# Cyclotron mass of an ellipsoidal valley

An electron in an ellipsoidal valley orbits a magnetic field at a frequency that depends on the direction of the field. The problems below derive this frequency from the mass tensor, confirm it through the area of the orbit in $k$-space, and apply it to a model of the AlAs X valleys.

**Conventions.** SI units are used, and the electron charge is $-e$ with $e>0$. The wavevector $\mathbf k$ is measured from the valley minimum, and energy is measured from the minimum as well. The valley is parabolic:

$$E(\mathbf k)=\frac{\hbar^2}{2}\,\mathbf k\cdot M^{-1}\cdot\mathbf k ,$$

where the mass tensor $M$ is real, symmetric and positive definite. The magnetic field is $\mathbf B=B\,\mathbf b$, static and uniform, with $B>0$ and $|\mathbf b|=1$. Scattering, electron–electron interaction, spin and Berry-curvature terms are left out. The cyclotron mass $m_c>0$ is defined through the angular frequency of the orbit, $\omega_c=eB/m_c$.

## Problem 1: From the Lorentz force to a linear equation

(a) Derive the equation of motion for the velocity $\mathbf v$.

(b) Show that the energy and the component $k_\parallel=\mathbf b\cdot\mathbf k$ are constant.

(c) Split the motion into a steady drift along the field and a remainder, and find the plane in which the remainder lies.

### Solution

**(a)** The semiclassical equations are

$$\mathbf v=\frac1\hbar\nabla_{\mathbf k}E=\hbar M^{-1}\mathbf k,\qquad \hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B .$$

The first gives $\hbar\mathbf k=M\mathbf v$. Insertion into the second, with $-\mathbf v\times\mathbf b=\mathbf b\times\mathbf v$, gives

$$M\dot{\mathbf v}=eB\,\mathbf b\times\mathbf v .$$

The mass tensor stands on the left, so the acceleration is in general not parallel to the Lorentz force.

**(b)** In terms of velocity the energy is $E=\frac12\mathbf v\cdot M\cdot\mathbf v$. Because $M$ is symmetric,

$$\dot E=\mathbf v\cdot M\dot{\mathbf v}=eB\,\mathbf v\cdot(\mathbf b\times\mathbf v)=0 .$$

Likewise $\hbar\dot k_\parallel=\mathbf b\cdot M\dot{\mathbf v}=eB\,\mathbf b\cdot(\mathbf b\times\mathbf v)=0$. The orbit in $k$-space is therefore the curve in which a plane perpendicular to $\mathbf b$ cuts an ellipsoid of constant energy.

**(c)** A velocity $u\,\mathbf b$ with constant $u$ solves the equation of motion, since $\mathbf b\times\mathbf b=0$. Write $\mathbf v=u\,\mathbf b+\mathbf w$ and choose $u$ such that $\mathbf b\cdot M\cdot\mathbf w=0$. Then

$$\hbar k_\parallel=\mathbf b\cdot M\cdot\mathbf v=u\,\mathbf b\cdot M\cdot\mathbf b,\qquad u=\frac{\hbar k_\parallel}{\mathbf b\cdot M\cdot\mathbf b}.$$

The remainder obeys $M\dot{\mathbf w}=eB\,\mathbf b\times\mathbf w$ and lies in the plane whose normal is $M\mathbf b$. If $\mathbf b$ is a principal axis of $M$, this plane is perpendicular to the field. Otherwise $M\mathbf b$ is not parallel to $\mathbf b$, and the real-space orbit is tilted, while the $k$-space orbit remains perpendicular to the field.

## Problem 2: The cyclotron mass for any field direction

Find the frequency of the remainder $\mathbf w$ and show that

$$m_c=\sqrt{\frac{\det M}{\mathbf b\cdot M\cdot\mathbf b}} .$$

### Solution

Write the cross product as a matrix, $\mathbf b\times\mathbf v=K\mathbf v$, with

$$K=\begin{pmatrix}0&-b_3&b_2\\ b_3&0&-b_1\\ -b_2&b_1&0\end{pmatrix}.$$

The trial solution $\mathbf v=\mathbf a\,e^{eB\lambda t}$, where $\lambda$ has the dimension of an inverse mass, turns the equation of motion into $(\lambda M-K)\mathbf a=0$. A nonzero $\mathbf a$ requires $\det(\lambda M-K)=0$.

The determinant keeps its value when the coordinates are rotated, so it may be computed in the principal axes of $M$, where $M=\mathrm{diag}(m_1,m_2,m_3)$:

$$\det\begin{pmatrix}\lambda m_1&b_3&-b_2\\ -b_3&\lambda m_2&b_1\\ b_2&-b_1&\lambda m_3\end{pmatrix}.$$

Expansion along the first row gives three terms:

- $\lambda m_1(\lambda^2m_2m_3+b_1^2)$
- $b_3(\lambda m_3b_3+b_1b_2)$
- $-b_2(b_1b_3-\lambda m_2b_2)$

The products $b_1b_2b_3$ cancel in the sum, which leaves

$$\det(\lambda M-K)=\lambda^3m_1m_2m_3+\lambda\,(m_1b_1^2+m_2b_2^2+m_3b_3^2).$$

In a form that holds in any Cartesian axes,

$$\det(\lambda M-K)=\lambda\left[\lambda^2\det M+\mathbf b\cdot M\cdot\mathbf b\right].$$

The root $\lambda=0$ is the steady drift along $\mathbf b$. Since $M$ is positive definite, the other two roots are imaginary:

$$\lambda=\pm i\sqrt{\frac{\mathbf b\cdot M\cdot\mathbf b}{\det M}} .$$

Their vectors $\mathbf a$ belong to the remainder: multiplication of $\lambda M\mathbf a=K\mathbf a$ by $\mathbf b$ from the left gives $\lambda\,\mathbf b\cdot M\cdot\mathbf a=0$, and $\lambda\neq0$. Hence $\mathbf w$ oscillates at $\omega_c=eB|\lambda|$. Comparison with $\omega_c=eB/m_c$ gives the stated mass.

For an isotropic valley, $M=m\,\mathbb 1$, the formula gives $m_c=\sqrt{m^3/m}=m$. For a field along principal axis 3 it gives $m_c=\sqrt{m_1m_2}$: the mass along the field cancels, and the two transverse masses enter through their geometric mean.

## Problem 3: The same mass from the orbit area

(a) Show that the period of a closed orbit is $T=(\hbar^2/eB)\,\partial S/\partial E$, where $S(E,k_\parallel)$ is the area that the orbit encloses in $k$-space.

(b) Compute $S$ for the ellipsoidal valley and recover $m_c$.

(c) Show that electrons with different $E$ and $k_\parallel$ have the same frequency.

### Solution

**(a)** The equation $\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B$ gives the speed along the orbit,

$$|\dot{\mathbf k}|=\frac{eB}{\hbar}|\mathbf v_\perp|=\frac{eB}{\hbar^2}|\nabla_\perp E| ,$$

where $\perp$ denotes the part perpendicular to $\mathbf b$. With $d\ell$ the line element of the orbit, the period is

$$T=\oint\frac{d\ell}{|\dot{\mathbf k}|}=\frac{\hbar^2}{eB}\oint\frac{d\ell}{|\nabla_\perp E|} .$$

In the plane of fixed $k_\parallel$, the strip between the contours $E$ and $E+dE$ has the local width $dE/|\nabla_\perp E|$. The last integral is therefore $\partial S/\partial E$. With $T=2\pi m_c/(eB)$ it follows that

$$m_c=\frac{\hbar^2}{2\pi}\frac{\partial S}{\partial E} .$$

**(b)** Split the wavevector as

$$\mathbf k=\mathbf k_0+\mathbf q,\qquad \mathbf k_0=\frac{k_\parallel\,M\mathbf b}{\mathbf b\cdot M\cdot\mathbf b},\qquad \mathbf b\cdot\mathbf q=0 .$$

This choice satisfies $\mathbf b\cdot\mathbf k=k_\parallel$. The mixed term in the energy is proportional to $\mathbf k_0\cdot M^{-1}\cdot\mathbf q\propto\mathbf b\cdot\mathbf q=0$, so

$$E=\frac{\hbar^2k_\parallel^2}{2\,\mathbf b\cdot M\cdot\mathbf b}+\frac{\hbar^2}{2}\,\mathbf q\cdot W\cdot\mathbf q .$$

Here $W$ is the $2\times2$ block of $M^{-1}$ in the plane perpendicular to $\mathbf b$. Take the third coordinate axis along $\mathbf b$. The cofactor formula for the inverse of $M^{-1}$ then reads

$$\mathbf b\cdot M\cdot\mathbf b=M_{33}=\frac{\det W}{\det M^{-1}}=\det W\,\det M .$$

An ellipse $\mathbf q\cdot W\cdot\mathbf q=\rho^2$ has the area $\pi\rho^2/\sqrt{\det W}$. With $\rho^2$ taken from the energy,

$$S=\frac{2\pi}{\hbar^2}\sqrt{\frac{\det M}{\mathbf b\cdot M\cdot\mathbf b}}\left(E-\frac{\hbar^2k_\parallel^2}{2\,\mathbf b\cdot M\cdot\mathbf b}\right).$$

Differentiation with respect to $E$ gives the mass of Problem 2.

**(c)** The area is linear in $E$, and $k_\parallel$ shifts it by an amount that does not depend on $E$. The derivative $\partial S/\partial E$ thus contains neither $E$ nor $k_\parallel$, and all electrons of the parabolic valley share one cyclotron frequency.

The first term of the energy also identifies $\mathbf b\cdot M\cdot\mathbf b$ as the mass for motion along the field at a fixed orbit area. It is a different quantity from $m_c$.

## Problem 4: Spheroidal valley

A valley has the mass $m_l$ along its long axis $\mathbf n$ and the mass $m_t$ in both perpendicular directions, with $m_l>m_t$. The field makes the angle $\theta$ with $\mathbf n$.

(a) Find $m_c(\theta)$.

(b) Find its smallest and largest values.

(c) Show how two cyclotron masses determine $m_t$ and $m_l$.

### Solution

**(a)** In principal axes $M=\mathrm{diag}(m_t,m_t,m_l)$. Therefore

$$\det M=m_t^2m_l,\qquad \mathbf b\cdot M\cdot\mathbf b=m_t\sin^2\theta+m_l\cos^2\theta .$$

The inverse square of the cyclotron mass is the ratio of the second to the first:

$$\frac1{m_c^2}=\frac{\cos^2\theta}{m_t^2}+\frac{\sin^2\theta}{m_tm_l} .$$

**(b)** Replace $\sin^2\theta$ by $1-\cos^2\theta$:

$$\frac1{m_c^2}=\frac1{m_tm_l}+\left(\frac1{m_t^2}-\frac1{m_tm_l}\right)\cos^2\theta .$$

The bracket is positive because $m_l>m_t$. The cyclotron mass thus grows as the field turns away from the long axis. Its smallest value is $m_t$, at $\theta=0$, and its largest is $\sqrt{m_tm_l}$, at $\theta=\pi/2$. The mass $m_l$ itself does not occur as a cyclotron mass, since $\sqrt{m_tm_l}<m_l$.

**(c)** A plot of $1/m_c^2$ against $\cos^2\theta$ is a straight line, so its values at two different $\cos^2\theta$ fix it. With the field along the long axis and then perpendicular to it,

$$m_t=m_c(0),\qquad m_l=\frac{m_c(\pi/2)^2}{m_c(0)} .$$

## Problem 5: Three valleys along the cube axes

Three equal spheroidal valleys have their long axes along [100], [010] and [001]. The field direction is $\mathbf b=(b_1,b_2,b_3)$ in the cube axes.

(a) Write the three cyclotron masses.

(b) Find how many different masses occur for fields along [001], [110] and [111].

(c) Find a combination of the masses that does not depend on the field direction.

### Solution

**(a)** For valley $i$ the angle to the long axis obeys $\cos^2\theta_i=b_i^2$. Problem 4 gives

$$\frac1{m_{c,i}^2}=\frac{b_i^2}{m_t^2}+\frac{1-b_i^2}{m_tm_l} .$$

**(b)** Two valleys have equal masses exactly when their values of $b_i^2$ are equal, because $m_l\ne m_t$.

- Field along [001]: the squares are $(0,0,1)$. One valley has $m_t$ and two have $\sqrt{m_tm_l}$, so two masses occur.
- Field along [110]: the squares are $(\frac12,\frac12,0)$. Two valleys share one mass and the third has $\sqrt{m_tm_l}$, so two masses occur.
- Field along [111]: the squares are $(\frac13,\frac13,\frac13)$. One mass occurs.

**(c)** Sum the three inverse squares and use $b_1^2+b_2^2+b_3^2=1$:

$$\sum_{i=1}^3\frac1{m_{c,i}^2}=\frac1{m_t^2}+\frac2{m_tm_l} .$$

The right side contains no direction. A set of three masses assigned to the valleys can be tested against this sum without knowledge of the sample orientation.

## Problem 6: A slightly tilted wafer

The field should point along [001], but the wafer is tilted so that $\mathbf b=(\sin\delta,0,\cos\delta)$. Find the change of each cyclotron mass to second order in $\delta$.

### Solution

The valley along [010] has $b_2=0$ for every $\delta$. Its mass remains $\sqrt{m_tm_l}$.

The valley along [001] has $b_3^2=\cos^2\delta$, so

$$m_{c,3}=m_t\left[1-\left(1-\frac{m_t}{m_l}\right)\sin^2\delta\right]^{-1/2}.$$

Expansion gives the change

$$\Delta m_{c,3}=\frac{m_t}{2}\left(1-\frac{m_t}{m_l}\right)\delta^2 .$$

The valley along [100] has $b_1^2=\sin^2\delta$, so

$$m_{c,1}=\sqrt{m_tm_l}\left[1+\left(\frac{m_l}{m_t}-1\right)\sin^2\delta\right]^{-1/2},$$

with the change

$$\Delta m_{c,1}=-\frac{\sqrt{m_tm_l}}{2}\left(\frac{m_l}{m_t}-1\right)\delta^2 .$$

The tilt separates the two masses that coincide at $\delta=0$. The ratio of the two changes is

$$\frac{|\Delta m_{c,1}|}{\Delta m_{c,3}}=\left(\frac{m_l}{m_t}\right)^{3/2}.$$

Since $m_l>m_t$, the mass of the [100] valley changes more than that of the [001] valley.

## Problem 7: Cyclotron resonance in the AlAs X valleys

Model the AlAs X valleys by the three spheroids of Problem 5, with the assumed masses $m_t=$ 0.2 $m_e$ and $m_l=$ 1.0 $m_e$, where $m_e$ is the free-electron mass. The numbers that follow are results of this model.

(a) Compute the cyclotron masses for fields along [001], [110] and [111], and the cyclotron energies $\hbar\omega_c$ at 10 T.

(b) A source has the frequency $f=$ 1 THz. Find the resonance fields, at which $\omega_c=2\pi f$.

(c) Recover the mass ratio $m_l/m_t$ from the two resonance fields for [001].

(d) Find the shifts of the resonance fields when the field is tilted from [001] toward [100] by 3 degrees.

### Solution

**(a)** For [111] each valley has $\cos^2\theta=\frac13$, and

$$\frac1{m_c^2}=\frac1{3m_t^2}+\frac2{3m_tm_l} ,$$

which gives $m_c=$ 0.293 $m_e$. The other entries follow in the same way from their $\cos^2\theta$, and the energies from $\hbar\omega_c=\hbar eB/m_c$.

**(b)** The condition $eB/m_c=2\pi f$ gives $B_{\rm res}=2\pi f\,m_c/e$. Both parts are collected in the table.

| Field | Long axes of the valleys | $\cos^2\theta$ | $m_c/m_e$ | $\hbar\omega_c$ (meV) | $B_{\rm res}$ (T) |
|---|---|---|---|---|---|
| [001] | [001] | 1 | 0.200 | 5.79 | 7.14 |
| [001] | [100], [010] | 0 | 0.447 | 2.59 | 16.0 |
| [110] | [100], [010] | 1/2 | 0.258 | 4.48 | 9.22 |
| [110] | [001] | 0 | 0.447 | 2.59 | 16.0 |
| [111] | all three | 1/3 | 0.293 | 3.95 | 10.5 |

The sum rule of Problem 5 checks the masses. For each of the three field directions, the sum of $(m_e/m_c)^2$ over the valleys is 35.

The resonance field $B_{\rm res}$ is plotted against the field direction, which turns from [001] through [111] to [110], for $f=$ 1 THz, $m_t=$ 0.2 $m_e$ and $m_l=$ 1.0 $m_e$. The resonance of the [001] valley rises while the common resonance of the [100] and [010] valleys falls. The two curves cross at [111], 54.7 degrees from [001], where all three valleys resonate at the same field.

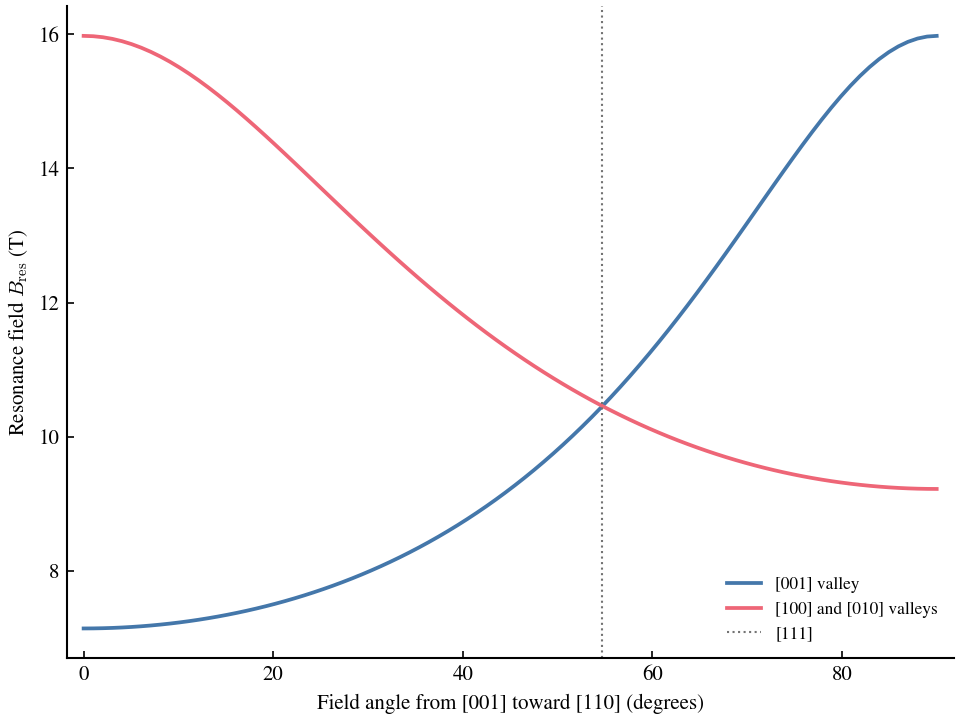

**(c)** At fixed frequency the resonance field is proportional to $m_c$. For [001] the two masses are $m_t$ and $\sqrt{m_tm_l}$, so

$$\frac{m_l}{m_t}=\left(\frac{B_{\rm high}}{B_{\rm low}}\right)^2 .$$

The fields 7.14 T and 16.0 T return the ratio 5, which is the ratio of the assumed masses.

**(d)** The full mass formula with $\mathbf b=(\sin\delta,0,\cos\delta)$ gives these changes of the resonance field:

- [100] valley: −0.0868 T
- [010] valley: zero
- [001] valley: 0.00784 T

The second-order expressions of Problem 6, multiplied by $2\pi f/e$, give −0.0876 T for the [100] valley and 0.00784 T for the [001] valley. The tilt thus splits the upper resonance of the [001] spectrum into two, and the size of the splitting is the magnitude of the [100] shift.